Dear colleague,

The first calculation below has one **wrong** sign, and as a result the second-order energy it gives for the ground-state pair of Li⁺ is too low. The calculation cancels the Coulomb pole all the same, so I will show you two tests that do expose it, then the faulty line, the mended derivation and the size of the error.

## Premises

I use atomic units, with energies in hartree ($E_\mathrm h$), for two nonrelativistic electrons and a fixed point nucleus of charge $Z$ = 3. Write $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, $\mathbf n=\mathbf r_{12}/r_{12}$ and

$$T=T_1+T_2=-\tfrac12(\nabla_1^2+\nabla_2^2),\qquad H_0=T-\frac Z{r_1}-\frac Z{r_2},\qquad V=\frac1{r_{12}}.$$

The repulsion $V$ is the perturbation. The ground state of $H_0$ is the singlet of two electrons in the lowest orbital, with energy $E_0=-Z^2$ and spatial function

$$\Phi=\frac{Z^3}{\pi}\,e^{-Z(r_1+r_2)}.$$

Let $\langle X\rangle$ mean $\langle\Phi|X|\Phi\rangle$. In the coordinates $s=r_1+r_2$, $t=r_1-r_2$, $u=r_{12}$, with $|t|\le u\le s$, the average of a function $F(s,t,u)$ is

$$\langle F\rangle=Z^6\int_0^\infty ds\,e^{-2Zs}\int_0^s du\int_{-u}^{u}dt\;u\,(s^2-t^2)\,F. \tag{1}$$

This gives the first-order energy $E_1=\langle V\rangle=5Z/8$ and the mean separation $\langle r_{12}\rangle$ = 2.1875$/Z$.

The first-order wave function $\chi$ obeys

$$(H_0-E_0)\chi+(V-E_1)\Phi=0. \tag{2}$$

I take a trial function with one amplitude $c$ and a linear correlation factor,

$$\chi=c\,g\,\Phi,\qquad g=f-\langle f\rangle,\qquad f=\tfrac12r_{12},$$

which is orthogonal to $\Phi$ because $\langle g\rangle=0$. The nuclear attraction commutes with $g$, so $(H_0-E_0)g\Phi=[T,f]\Phi$. The Hylleraas functional $J=\langle\chi|H_0-E_0|\chi\rangle+2\langle\chi|V-E_1|\Phi\rangle$ is an upper bound to the second-order energy, since $\Phi$ is the ground state of $H_0$. Here it becomes

$$J(c)=Bc^2+2Ac,\qquad B=\langle g\,[T,f]\rangle,\qquad A=\langle gV\rangle=\tfrac12-\tfrac12\langle r_{12}\rangle E_1. \tag{3}$$

Thus $A$ = −0.1836, and what remains is the commutator in $B$.

## The wrong attempt

For a function $f(r_{12})$ that is twice differentiable at $r_{12}>0$, the product rule gives

$$[T,f]=-\tfrac12\left(\nabla_1^2f+\nabla_2^2f\right)-\nabla_1f\cdot\nabla_1-\nabla_2f\cdot\nabla_2. \tag{4}$$

For electron 1, $\nabla_1f=f'\mathbf n$ and $\nabla_1^2f=f''+2f'/r_{12}$. Arguing that the electrons are identical, I let $\nabla_2$ act on functions of $\mathbf r_{12}$ just as $\nabla_1$ does. The two Laplacians are then equal, and

$$\nabla_2f=+\nabla_1f=f'\mathbf n. \tag{W1}$$

Wrong equations carry a W, and wrong quantities a tilde. Equation (4) turns into

$$\widetilde{[T,f]}=-\left(f''+\frac{2f'}{r_{12}}\right)-f'\,\mathbf n\cdot(\nabla_1+\nabla_2). \tag{W2}$$

For $f=r_{12}/2$ the first term is $-1/r_{12}$, so that

$$\frac1{r_{12}}+\widetilde{[T,f]}=\tilde U=-\tfrac12\,\mathbf n\cdot(\nabla_1+\nabla_2).$$

The pole has gone. Let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and let hats denote unit vectors. Then $\nabla_i\Phi=-Z\hat{\mathbf r}_i\Phi$, and

$$\mathbf n\cdot\hat{\mathbf r}_1=\frac{r_1-r_2\cos\theta}{r_{12}},\qquad \mathbf n\cdot\hat{\mathbf r}_2=\frac{r_1\cos\theta-r_2}{r_{12}}. \tag{5}$$

With the law of cosines,

$$\frac{\tilde U\Phi}{\Phi}=\frac{Z(r_1-r_2)(1+\cos\theta)}{2r_{12}}=\frac{Z\,t\,(s^2-u^2)}{u\,(s^2-t^2)}. \tag{W3}$$

This is odd in $t$, while $g$ and the weight in (1) are even. Hence $\langle g\tilde U\rangle=0$, $\tilde B=-\langle gV\rangle=-A$, and

$$\tilde J(c)=-A\,(c^2-2c). \tag{W4}$$

The minimum falls at $c=1$, with the **wrong answer** $\tilde J=A$ = −0.1836 $E_\mathrm h$.

## The symptom

Exchange the electrons. Both $T$ and $f$ are unchanged, so their commutator must be unchanged too. But $\mathbf n$ changes sign and $\nabla_1+\nabla_2$ does not, so $\tilde U$ is odd. In (W3) it has turned the symmetric spatial function of a singlet into an antisymmetric one, which no combination of $T$, $f$ and $V$ can do.

You can also run a null test. Since $T$ is Hermitian and $\Phi$ and $f$ are real,

$$\langle[T,f]\rangle=\langle T\Phi|f\Phi\rangle-\langle f\Phi|T\Phi\rangle=0.$$

The operator $1/r_{12}+[T,f]$ must therefore have the same mean as $1/r_{12}$, namely $5Z/8$. For Li⁺ that is 1.875 $E_\mathrm h$, or 51.0 eV. The odd function (W3) averages to zero, so the attempt has lost the whole first-order repulsion.

## The faulty line

It is (W1). Moving both electrons by the same vector leaves $r_{12}$ unchanged, so $(\nabla_1+\nabla_2)f=0$. In components, $\partial r_{12}/\partial x_1=(x_1-x_2)/r_{12}$, whereas $\partial r_{12}/\partial x_2=-(x_1-x_2)/r_{12}$. The correct line is

$$\nabla_2f=-\nabla_1f=-f'\mathbf n. \tag{6}$$

In the Laplacian this minus sign enters twice, so $\nabla_2^2f=\nabla_1^2f$ remains true. The term that cancels the pole comes from the Laplacians, and that is why the cancellation survived the slip.

## The mended derivation

Inserting (6) in (4) gives

$$\boxed{[T_1+T_2,f]=-\left(f''+\frac{2f'}{r_{12}}\right)-f'\,\mathbf n\cdot(\nabla_1-\nabla_2)} \tag{7}$$

and, for $f=r_{12}/2$,

$$\boxed{\frac1{r_{12}}+\left[T,\tfrac12r_{12}\right]=U_{12}=-\tfrac12\,\frac{\mathbf r_{12}}{r_{12}}\cdot(\nabla_1-\nabla_2).} \tag{8}$$

No delta function is hidden at $r_{12}=0$: the flux of $\nabla_1r_{12}$ through a sphere of radius $\epsilon$ about the second electron is $4\pi\epsilon^2$, which vanishes with $\epsilon$. The coefficient in $U_{12}$ is a unit vector times a constant, so $U_{12}$ produces no pole when it acts on a function with bounded gradients.

With the trial function, the left side of (2) is now

$$\left[\frac{1-c}{r_{12}}+c\,U_{12}-E_1\right]\Phi.$$

Its Coulomb pole cancels at $c=1$. This is the singlet cusp condition at first order: the factor multiplying $\Phi$ has slope $1/2$ in $r_{12}$.

From (5),

$$\frac{U_{12}\Phi}{\Phi}=\frac{Z(r_1+r_2)(1-\cos\theta)}{2r_{12}}=\frac{Z\,s\,(u^2-t^2)}{u\,(s^2-t^2)}. \tag{9}$$

Because $|t|\le u\le s$, this lies between $0$ and $Zu/s$, and so it vanishes when the electrons meet away from the nucleus. It is even in $t$, which passes the exchange test. Inserted in (1), it gives

$$\langle U_{12}\rangle=\frac{Z^7}{3}\int_0^\infty s^5e^{-2Zs}\,ds=\frac{5Z}8,$$

which passes the null test.

To find $B$, multiply (9) by $f=r_{12}/2$. The term in $\cos\theta$ averages to zero, and $\langle r_1+r_2\rangle=3/Z$, so $\langle fU_{12}\rangle=3/4$. The constant in $g$ drops out because $\langle[T,f]\rangle=0$, leaving

$$B=\langle fU_{12}\rangle-\langle fV\rangle=\tfrac34-\tfrac12=\tfrac14.$$

Integration by parts confirms this in a form that is insensitive to the sign of $\nabla_2f$: $B=\tfrac12\langle|\nabla_1f|^2+|\nabla_2f|^2\rangle=1/4$. The mended functional is

$$J(c)=\tfrac14c^2+2Ac. \tag{10}$$

At the cusp amplitude it equals −0.1172 $E_\mathrm h$. Its minimum, $-A^2/B$, lies at $c=-A/B$ = 0.734. The agreement in (W4) between the energy minimum and the cusp amplitude was thus a product of the slip.

## The size of the error for Li⁺

Through second order, with this trial function, the energy is $E=E_0+E_1+J$. The one-electron ion has energy $-Z^2/2$, so the model's ionization energy is $I=-Z^2/2-E$.

| Calculation | $c$ | $J$ ($E_\mathrm h$) | $E$ ($E_\mathrm h$) | $I$ (eV) |
|---|---|---|---|---|
| **Wrong**, cusp amplitude and minimum | 1 | -0.1836 | -7.3086 | 76.43 |
| Mended, cusp amplitude | 1 | -0.1172 | -7.2422 | 74.62 |
| Mended, minimum | 0.734 | -0.1348 | -7.2598 | 75.10 |

At the cusp amplitude the error is

$$\tilde J(1)-J(1)=-\left(\tfrac14+A\right)=-\langle gU_{12}\rangle,$$

which is the matrix element that the false antisymmetry erased. The wrong energy is too low by 0.0664 $E_\mathrm h$, so the ionization energy is too high by 1.81 eV, and the magnitude of $J$ is overstated by 56.7 %.

If you compare the two minima instead, the wrong one is too low by 1.33 eV, or 36.2 % of the magnitude of the mended one. The wrong value therefore lies below anything that the Hylleraas functional can reach with this trial function, whatever its amplitude.

The wrong parabola leaves $c=0$ with the same slope as the mended one but bends too little, so it sinks below the mended minimum of -0.1348 $E_\mathrm h$ and turns only at the cusp amplitude $c=1$, whereas the mended one turns at $c$ = 0.734. The curves are (W4) and (10) for $Z$ = 3, and the gap between them is the erased term $c^2\langle gU_{12}\rangle$.

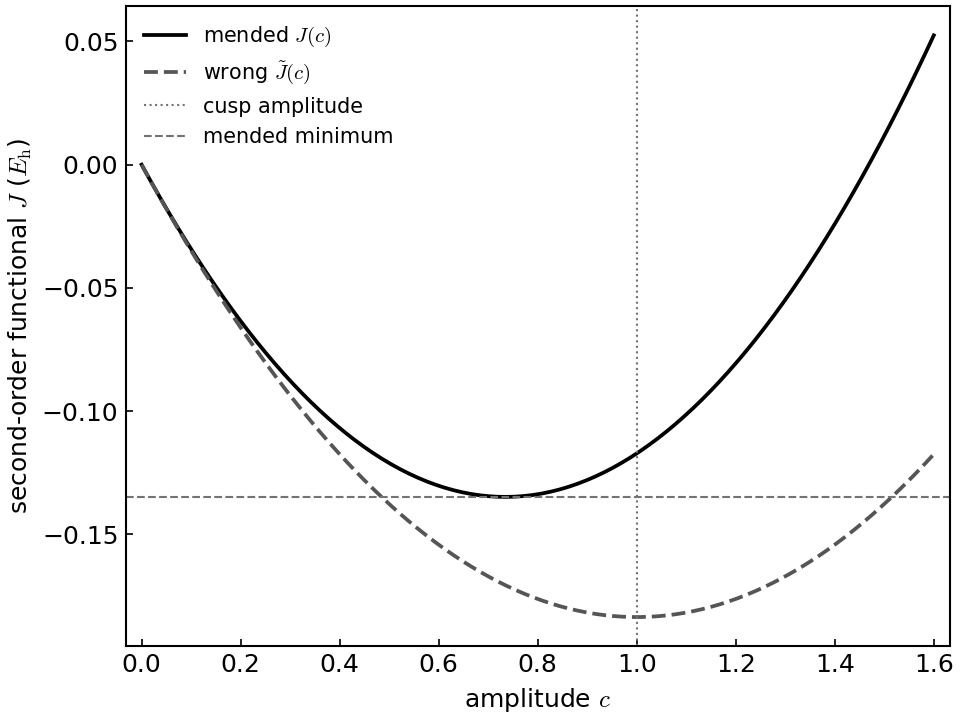

